# Invariance of force sensitivity under linear feedback

## 1. Conventions and premises

A proof mass moves by $x(t)$ relative to the chip frame. Transforms are
$$V(\omega)=\int_{-\infty}^{\infty} v(t)\,e^{i\omega t}\,dt ,\qquad \frac{d}{dt}\to -i\omega ,\qquad \omega=2\pi f .$$

Spectral densities are one-sided in $f$:
$$\langle v^2\rangle=\int_0^\infty S_v\,df .$$
With $S_v$ continued evenly to negative frequencies, this is equivalent to
$$\langle V(\omega)V^*(\omega')\rangle=\pi S_v\,\delta(\omega-\omega') .$$

Premises:

1. **Linear mechanics.** $X=\chi_0\times$(total force). The open-loop susceptibility $\chi_0(\omega)$ is finite and nonzero at the frequencies used.
2. **Additive readout noise.** The record is $Y=X+N$, where $N$ is the transform of the readout noise $n(t)$.
3. **Noiseless linear actuator.** It applies the force $U=-HY$. The known function $H(\omega)$ is finite at the frequencies used and contains all filters and delays of the loop.
4. **Noise sources.** A random force $\xi(t)$ with density $S_F$ and the readout noise $n(t)$ with density $S_n$ are stationary, have zero mean and are uncorrelated. Closing the loop changes neither source.
5. **Stability.** Free motions decay both with the loop open and with the loop closed, and the starting transients have died out. The requirement falls on the closed loop as a whole: a stable filter $H$ does not by itself ensure it.
6. **Estimation.** The external force $F$ is inferred from the record $Y$ and from the known functions $\chi_0$ and $H$.

**Claim.** The noise of $Y$, expressed as an equivalent force at the input, has the density
$$S_{\rm tot}(\omega)=S_F(\omega)+\frac{S_n(\omega)}{|\chi_0(\omega)|^2}$$
for every $H$ that meets the premises.

## 2. Solving the loop

The forces on the mass are $F$, $\xi$ and $U$. With $\Xi$ the transform of $\xi$,
$$X=\chi_0\,(F+\Xi-HY),\qquad Y=X+N .$$

Insert the first equation into the second and collect $Y$:
$$(1+\chi_0H)\,Y=\chi_0(F+\Xi)+N .$$

Premise 5 excludes a zero of $1+\chi_0H$ at real $\omega$, since such a zero would be an undamped free motion. Division is therefore allowed. Define the closed-loop susceptibility
$$\chi=\frac{\chi_0}{1+\chi_0H},\qquad \frac1\chi=\frac1{\chi_0}+H .$$

Then
$$Y=\chi\,(F+\Xi)+\frac{\chi}{\chi_0}\,N=\chi\left(F+\Xi+\frac{N}{\chi_0}\right).$$

The feedback function has left the bracket. It survives in the common factor $\chi$, which multiplies signal and noise alike.

The factor on $N$ has a direct reading. Readout noise reaches the record by two paths: directly with weight 1, and through actuator and mass with weight $-\chi H$. Their sum is
$$1-\chi H=\frac{1}{1+\chi_0H}=\frac{\chi}{\chi_0}.$$
Keeping the direct path alone would give the false term $S_n/|\chi|^2$ in the force noise.

## 3. Referring the noise to the input

Set $F=0$. Since $\xi$ and $n$ are uncorrelated, their densities add with squared moduli:
$$S_y=|\chi|^2S_F+\left|\frac{\chi}{\chi_0}\right|^2S_n .$$

A force $F$ produces the response $\chi F$ in the record. The equivalent force density is thus
$$\frac{S_y}{|\chi|^2}=S_F+\frac{S_n}{|\chi_0|^2}=S_{\rm tot}.$$
This proves the claim. Setting $H=0$ gives the same expression, so the open-loop and closed-loop force noise agree at each frequency.

Three consequences follow.

**Force-balance output.** Let the actuator force be the output instead of $Y$. Then
$$-U=HY=\chi H\left(F+\Xi+\frac{N}{\chi_0}\right).$$
Where $H\neq0$, division by $\chi H$ returns the same bracket and the same $S_{\rm tot}$. For $|\chi_0H|\to\infty$ the factor
$$\chi H=\frac{\chi_0H}{1+\chi_0H}$$
tends to 1. High loop gain makes the scale factor independent of $\chi_0$, while the noise term retains $\chi_0$.

**Noisy actuator.** Replace premise 3 by $U=-HY+Z$, where $Z$ is the transform of a force noise with density $S_Z$, uncorrelated with $\xi$ and $n$. It enters beside $\Xi$, so
$$S_{\rm tot}\to S_{\rm tot}+S_Z .$$
As $S_Z\ge0$, this addition cannot improve the sensitivity.

**Correlated sources.** If $\xi$ and $n$ are correlated, the noise bracket $\Xi+N/\chi_0$ is unchanged. Its density acquires a cross term, but this term too is free of $H$.

## 4. A force of known shape

Equality at each frequency also settles the detection of a complete waveform. Let $F(t)=A\,s(t)$, with known real shape $s(t)$, transform $s(\omega)$ and unknown amplitude $A$. Take a linear estimate from the full record,
$$\hat A=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,G(\omega)\,Y(\omega),\qquad K(\omega)=G(\omega)\chi(\omega).$$

The estimate is unbiased when
$$\int_{-\infty}^{\infty}K\,s\,df=1 .$$

The noise part of $Y$ is $\chi$ times the bracket noise. The convention for $S_v$ then gives the variance
$$\sigma_A^2=\frac12\int_{-\infty}^{\infty}|K|^2S_{\rm tot}\,df .$$

Both formulas contain $K$ and neither contains $H$. A change of feedback is undone by choosing $G=K/\chi$. The Cauchy–Schwarz inequality gives
$$1=\left|\int Ks\,df\right|^2\le\int|K|^2S_{\rm tot}\,df\int\frac{|s|^2}{S_{\rm tot}}\,df .$$

The last integrand is even in $f$. For a finite, nonzero value of the last integral,
$$\sigma_A^2\ge\left[4\int_0^\infty\frac{|s|^2}{S_{\rm tot}}\,df\right]^{-1}.$$
Equality holds for $K\propto s^*/S_{\rm tot}$, scaled to satisfy the unbiasedness condition. The smallest detectable amplitude, set as a fixed multiple of the minimum $\sigma_A$, is therefore independent of $H$.

## 5. Record and true motion

The true displacement is $X=Y-N$. Using $\chi/\chi_0-1=-\chi H$,
$$X=\chi\,(F+\Xi-HN).$$
For $F=0$ its density is
$$S_x=|\chi|^2\left(S_F+|H|^2S_n\right).$$

Thus $S_x$ and $S_y$ differ wherever $|\chi_0H|\neq1$ and $S_n\neq0$. In the formal limit $|H|\to\infty$ at fixed $\omega$, $\chi H\to1$ and $\chi\to0$. Hence $Y\to0$ and $X\to-N$: the loop moves the mass so as to cancel the readout noise in the record. A quiet record is then no proof of a quiet mass.

## 6. Spring, damper and cold damping

Take a mass $m$, spring constant $k$ and viscous coefficient $c$, all positive:
$$m\ddot x+c\dot x+kx=\text{total force},\qquad \chi_0=\frac{1}{k-m\omega^2-i\omega c}.$$

Let the actuator return a restoring force and a drag force:
$$H=k_f-i\omega c_f,\qquad k_f,c_f\ge0 .$$

With $K_t=k+k_f$ and $c_t=c+c_f$,
$$\chi=\frac{1}{K_t-m\omega^2-i\omega c_t}.$$
Free motions $e^{pt}$ obey $mp^2+c_tp+K_t=0$. Its coefficients are positive, so both roots have negative real part and premise 5 holds. Cold damping is the case $k_f=0$, $c_f>0$.

**Width.** The squared velocity response is
$$|\omega\chi|^2=\frac{1}{(m\omega-K_t/\omega)^2+c_t^2}.$$
Its maximum is $1/c_t^2$. It falls to half where $m\omega-K_t/\omega=\pm c_t$. The positive solutions are
$$\omega_\pm=\frac{\pm c_t+\sqrt{c_t^2+4mK_t}}{2m},\qquad \omega_+-\omega_-=\frac{c_t}{m}.$$
Drag feedback widens the response from $c/m$ to $(c+c_f)/m$.

**Mean square displacement.** Two integrals are needed:
$$J_0=\int_0^\infty|\chi|^2d\omega,\qquad J_2=\int_0^\infty\omega^2|\chi|^2d\omega .$$

- Put $v=m\omega-K_t/\omega$. Then $dv=(m+K_t/\omega^2)\,d\omega$, and $v$ runs from $-\infty$ to $\infty$. Hence
$$mJ_2+K_tJ_0=\int_{-\infty}^{\infty}\frac{dv}{v^2+c_t^2}=\frac{\pi}{c_t}.$$
- The substitution $\omega\to K_t/(m\omega)$ sends $v\to-v$ and gives $mJ_2=K_tJ_0$.

Therefore
$$J_0=\frac{\pi}{2c_tK_t},\qquad J_2=\frac{\pi}{2c_tm}.$$

Assume a damper in classical thermal equilibrium at temperature $T$. The fluctuation–dissipation theorem gives $S_F=4k_BTc$. Let $S_n$ be constant over all frequencies that contribute to the integral of $S_x$. Since $|H|^2=k_f^2+\omega^2c_f^2$ and $df=d\omega/2\pi$,
$$\langle x^2\rangle=\frac{4k_BTc+S_nk_f^2}{4c_tK_t}+\frac{S_nc_f^2}{4c_tm}.$$

Without feedback this is $k_BT/k$, as equipartition requires. For cold damping, the derivative with respect to $c_f$ at $c_f=0$ is $-k_BT/(kc)<0$. Weak cold damping thus reduces the motion of the mass, while $S_{\rm tot}$ stays fixed.

**Band limited by the random force.** Readout noise contributes at most as much as $S_F$ where $S_n/|\chi_0|^2\le S_F$. Define
$$\omega_0=\sqrt{k/m},\quad Q=\frac{m\omega_0}{c},\quad u=\frac{\omega^2}{\omega_0^2},\quad \rho=\frac{S_F}{S_nk^2}.$$
The condition becomes $(1-u)^2+u/Q^2\le\rho$, with edges
$$u_\pm=1-\frac{1}{2Q^2}\pm\sqrt{\rho-\frac1{Q^2}+\frac1{4Q^4}}$$
when both are real and positive. They contain neither $k_f$ nor $c_f$. Drag feedback widens the velocity response but not this band.

## 7. Illustration: a force-balanced silicon accelerometer

**Spring.** Four massless silicon beams with axes along [100] carry a rigid mass in parallel. Each beam has length $L=$ 500 µm, width $b=$ 4 µm along the motion and depth $h=$ 20 µm. The compiled elastic constants are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated).

For uniaxial stress along [100], the vanishing lateral stress requires
$$C_{12}\epsilon_1+(C_{11}+C_{12})\epsilon_2=0 .$$
Insert $\epsilon_2$ into $\sigma_1=C_{11}\epsilon_1+2C_{12}\epsilon_2$:
$$E=\frac{\sigma_1}{\epsilon_1}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$
This gives 130 GPa.

Use Euler–Bernoulli bending with clamped slope at both ends. For an end displacement $\delta$ the shape is $\delta(3z^2-2z^3)$, where $z$ is the position divided by $L$. Its third derivative has magnitude $12\delta/L^3$. With second moment of area $hb^3/12$, one beam has stiffness $Ehb^3/L^3$, so
$$k=4Eh\left(\frac bL\right)^3 .$$
The value is 5.33 N/m.

**Model parameters.** The mass is an assumed 5 × 10⁻⁸ kg and the quality factor an assumed 50. The temperature is 300 K. The readout density is an assumed $S_n=$ 10⁻²⁶ m²/Hz. The loop has assumed ratios $k_f/k=$ 9 and $c_f/c=$ 200. The results below belong to this model.

The open-loop resonance lies at $\omega_0/2\pi=$ 1640 Hz. The velocity-response width $c_t/(2\pi m)$ grows from 32.9 Hz to 6600 Hz when the loop closes.

**Noise.** In the accelerating chip frame the inertial force is $F=-ma$, where $a$ is the frame acceleration. Hence $S_a=S_{\rm tot}/m^2$. Entries are $\sqrt{SB}$ with $B=$ 1 Hz, so their numbers are also amplitude densities per $\sqrt{\rm Hz}$. The closed-loop force column is obtained from $S_y/|\chi|^2$ with the readout weight $1-\chi H$.

| $f$ (Hz) | record, open (m) | record, closed (m) | force, open (N) | force, closed (N) | acceleration (m/s²) |
|---|---|---|---|---|---|
| 100 | 1.27 × 10⁻¹³ | 1.26 × 10⁻¹⁴ | 6.73 × 10⁻¹³ | 6.73 × 10⁻¹³ | 1.35 × 10⁻⁵ |
| 1640 | 3.88 × 10⁻¹² | 7.88 × 10⁻¹⁵ | 4.14 × 10⁻¹³ | 4.14 × 10⁻¹³ | 8.27 × 10⁻⁶ |
| 5000 | 1.00 × 10⁻¹³ | 6.77 × 10⁻¹⁴ | 4.42 × 10⁻¹² | 4.42 × 10⁻¹² | 8.84 × 10⁻⁵ |

In each row feedback lowers the record noise and leaves the force noise unchanged. The root mean square displacement of the mass falls from 2.79 × 10⁻¹¹ m to 1.25 × 10⁻¹¹ m. The band in which readout noise contributes no more than the random force runs from 777 Hz to 2190 Hz, with the loop open or closed.

The drag ratio $c_f/c$ is varied in the plot for pure cold damping, $k_f=0$, with the mass, spring, $Q$, $T$ and $S_n$ of the model held fixed. Relative to the open loop, the record noise at $f=$ 1640 Hz falls steadily, while the equivalent force noise at the same frequency stays constant. The root mean square displacement of the mass first falls and then rises again, as strong feedback drives the mass with readout noise.

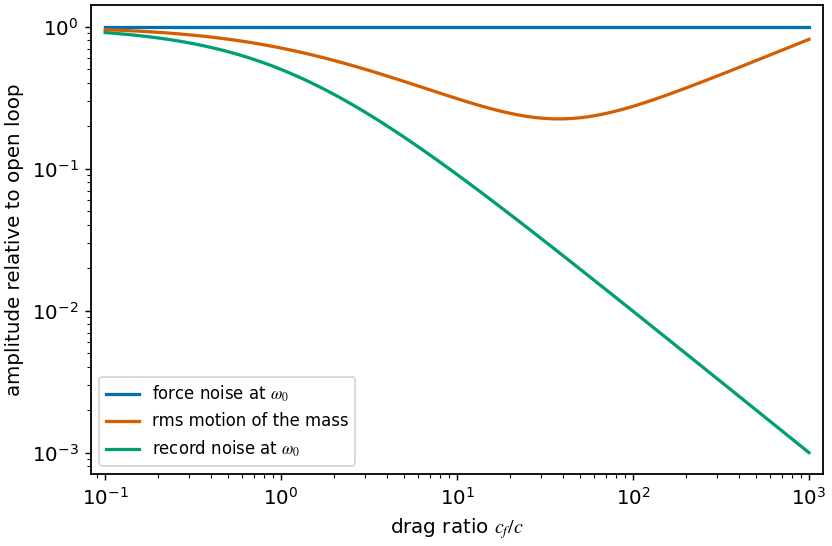

